\section*{Two balanced NAND inputs and Clark's moments of the later arrival}

Let both inputs of a two-input NAND gate start low and rise once. The output can fall when both inputs are high, so the later input sets the output time. Write $T_1$ and $T_2$ for the times at which the inputs cross the logic threshold, and

\begin{equation}
M=\max(T_1,T_2).
\end{equation}

The gate is taken to add a fixed delay after $M$. This delay shifts the mean output time and leaves its variance unchanged, so it is enough to find the mean and variance of $M$.

\subsection*{A model with two modes}

Balanced inputs have the same mean $m$ and the same standard deviation $s$. Let $C$ and $D$ be independent Gaussian variables with mean 0 and variance 1, and set

\begin{equation}
T_1=m+s_c C+s_d D,\qquad T_2=m+s_c C-s_d D,
\end{equation}

with $s_c>0$ and $s_d>0$. The common mode $C$ moves both arrivals together. The differential mode $D$ moves them apart. The variance and the correlation coefficient follow from the coefficients:

\begin{equation}
s^2=s_c^2+s_d^2,\qquad \rho=\frac{s_c^2-s_d^2}{s_c^2+s_d^2}.
\end{equation}

Solving for the mode amplitudes gives $s_c^2=s^2(1+\rho)/2$ and $s_d^2=s^2(1-\rho)/2$. Every balanced, jointly Gaussian pair with $-1<\rho<1$ can therefore be written in this form: its half-sum and half-difference are uncorrelated, and for jointly Gaussian variables this makes them independent.

\subsection*{Closed solution}

The common part passes through the maximum unchanged, and the larger of $s_dD$ and $-s_dD$ is $s_d|D|$. Hence

\begin{equation}
M=m+s_c C+s_d|D|.
\end{equation}

For a standard Gaussian variable,

\begin{equation}
E|D|=\frac{2}{\sqrt{2\pi}}\int_0^\infty z\,e^{-z^2/2}\,dz=\sqrt{\frac{2}{\pi}},\qquad E|D|^2=1.
\end{equation}

The variance of $|D|$ is thus $1-2/\pi$. Since $C$ and $|D|$ are independent, their contributions to the variance add:

\begin{equation}
E[M]=m+s_d\sqrt{\frac{2}{\pi}},\qquad
\mathrm{Var}[M]=s_c^2+\left(1-\frac{2}{\pi}\right)s_d^2 .
\end{equation}

In terms of the quantities of a single input,

\begin{equation}
E[M]=m+s\sqrt{\frac{1-\rho}{\pi}},\qquad
\mathrm{Var}[M]=s^2\left(1-\frac{1-\rho}{\pi}\right).
\end{equation}

The mean is later than that of either input, while the variance is smaller than that of either input. Both changes come from the differential mode: the maximum folds its negative half onto its positive half. As $\rho$ tends to 1 at fixed $s$, both changes vanish.

\subsection*{Numbers}

Take an assumed mean arrival $m=100$~ps and assumed mode amplitudes $s_c=4$~ps and $s_d=3$~ps. Each input then has $s=5$~ps, and the correlation is $\rho=0.280$. The later arrival has its mean shifted by 2.39~ps, to 102.39~ps, and its standard deviation is 4.39~ps.

An analysis that carried the mean of one input forward would miss the whole shift. One that also carried forward the standard deviation of one input would overstate the spread.

\subsection*{The general statement}

Now let $T_1$ and $T_2$ be jointly Gaussian with means $m_1,m_2$, standard deviations $s_1,s_2$ and correlation $\rho$. Define

\begin{equation}
\theta^2=s_1^2+s_2^2-2\rho s_1s_2,\qquad b=\frac{m_1-m_2}{\theta},\qquad \theta>0,
\end{equation}

and let $\varphi$ and $\Phi$ be the density and the cumulative distribution of a standard Gaussian variable. Clark's moments are

\begin{align}
E[M]&=m_1\Phi(b)+m_2\Phi(-b)+\theta\varphi(b),\\
E[M^2]&=(m_1^2+s_1^2)\Phi(b)+(m_2^2+s_2^2)\Phi(-b)\nonumber\\
&\quad+(m_1+m_2)\,\theta\varphi(b).
\end{align}

To derive them, write the difference as $X=T_1-T_2=\theta(b+Z)$, where $Z$ is a standard Gaussian variable. Let $\mathbf 1$ equal 1 when $X>0$, that is when $Z>-b$, and 0 otherwise. Direct integration gives

\begin{equation}
E[\mathbf 1]=\Phi(b),\quad E[Z\mathbf 1]=\varphi(b),\quad E[Z^2\mathbf 1]=\Phi(b)-b\varphi(b).
\end{equation}

Since $M=T_2+X\mathbf 1$, the mean is

\begin{equation}
E[M]=m_2+\theta\left[b\Phi(b)+\varphi(b)\right],
\end{equation}

which is the first Clark moment, because $\theta b=m_1-m_2$ and $1-\Phi(b)=\Phi(-b)$.

For the second moment, use $M^2=T_2^2+X(T_1+T_2)\mathbf 1$. The covariance of $T_1+T_2$ with $X$ is $s_1^2-s_2^2$, so the conditional mean of the sum is

\begin{equation}
E[T_1+T_2\,|\,X]=m_1+m_2+\frac{s_1^2-s_2^2}{\theta}\,Z .
\end{equation}

The three truncated averages give $E[XZ\mathbf 1]=\theta\Phi(b)$. Therefore

\begin{align}
E[M^2]&=m_2^2+s_2^2+(m_1+m_2)\theta\left[b\Phi(b)+\varphi(b)\right]\nonumber\\
&\quad+(s_1^2-s_2^2)\Phi(b),
\end{align}

and collecting the factors of $\Phi(b)$ yields the second Clark moment.

\subsection*{Comparison}

For the balanced gate, $b=0$, $\Phi(0)=1/2$ and $\varphi(0)=1/\sqrt{2\pi}$. The difference $T_1-T_2=2s_dD$ has standard deviation $\theta=2s_d$. Clark's moments become

\begin{equation}
E[M]=m+\frac{2s_d}{\sqrt{2\pi}},\qquad
E[M^2]=m^2+s^2+\frac{4ms_d}{\sqrt{2\pi}} .
\end{equation}

The first is the mean found from the two modes. Subtracting its square from the second leaves $s^2-2s_d^2/\pi$, which is the variance found from the two modes. With the numbers above:

\begin{center}
\begin{tabular}{lcc}
Quantity & Two modes & Clark \\
\hline
Mean (ps) & 102.39 & 102.39 \\
Standard deviation (ps) & 4.390 & 4.390
\end{tabular}
\end{center}

\subsection*{What the two moments leave out}

The mean and variance do not make $M$ Gaussian. Put $u=(t-m)/s$ for a time $t$. If $T_1=t$, then $T_2$ is Gaussian with mean $m+\rho su$ and variance $s^2(1-\rho^2)$, so it is the earlier arrival with probability $\Phi(\lambda u)$, where

\begin{equation}
\lambda=\sqrt{\frac{1-\rho}{1+\rho}}=\frac{s_d}{s_c}.
\end{equation}

The case in which $T_2$ arrives last contributes equally. The probability that $M$ exceeds a deadline $t_*$ is therefore

\begin{equation}
P(M>t_*)=2\int_{u_*}^{\infty}\varphi(u)\,\Phi(\lambda u)\,du,\qquad u_*=\frac{t_*-m}{s}.
\end{equation}

Set the deadline three standard deviations of $M$ after its mean, at $t_*=115.56$~ps. A Gaussian variable with the same mean and variance would be late with probability 0.135\%. The two-mode model gives 0.184\%, larger by a factor of 1.37. In this model, Clark's moments give the correct mean and variance, but a Gaussian built from them understates the risk at this deadline. The integral above supplies the late probability from the same three parameters $m$, $s$ and $\rho$.

The plot below shows both late probabilities against the deadline $t_*$, with $m=100$~ps, $s_c=4$~ps and $s_d=3$~ps held fixed. Over the range shown, the Gaussian curve lies below that of the two-mode model, and the ratio between them grows as the deadline moves later.

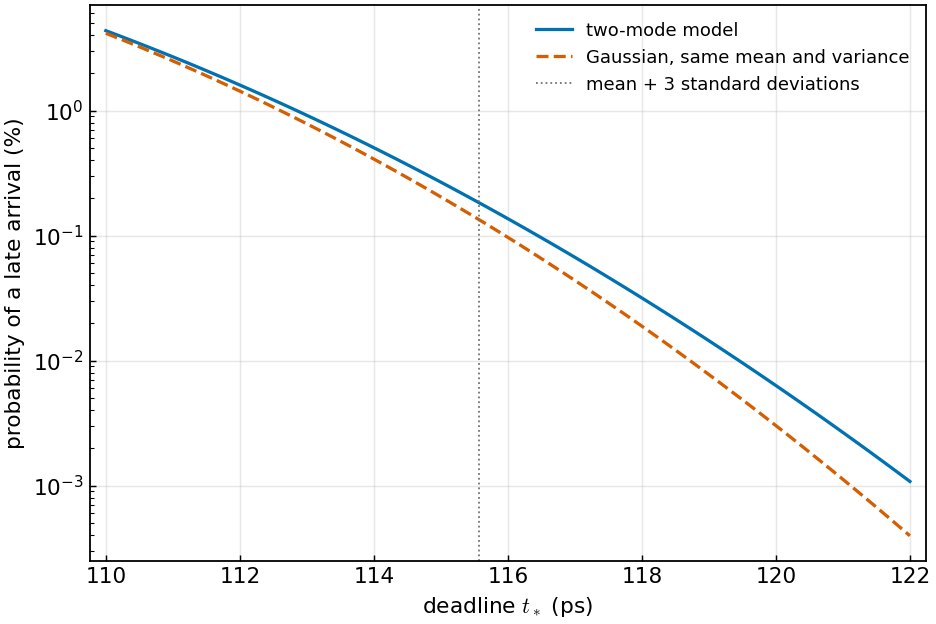

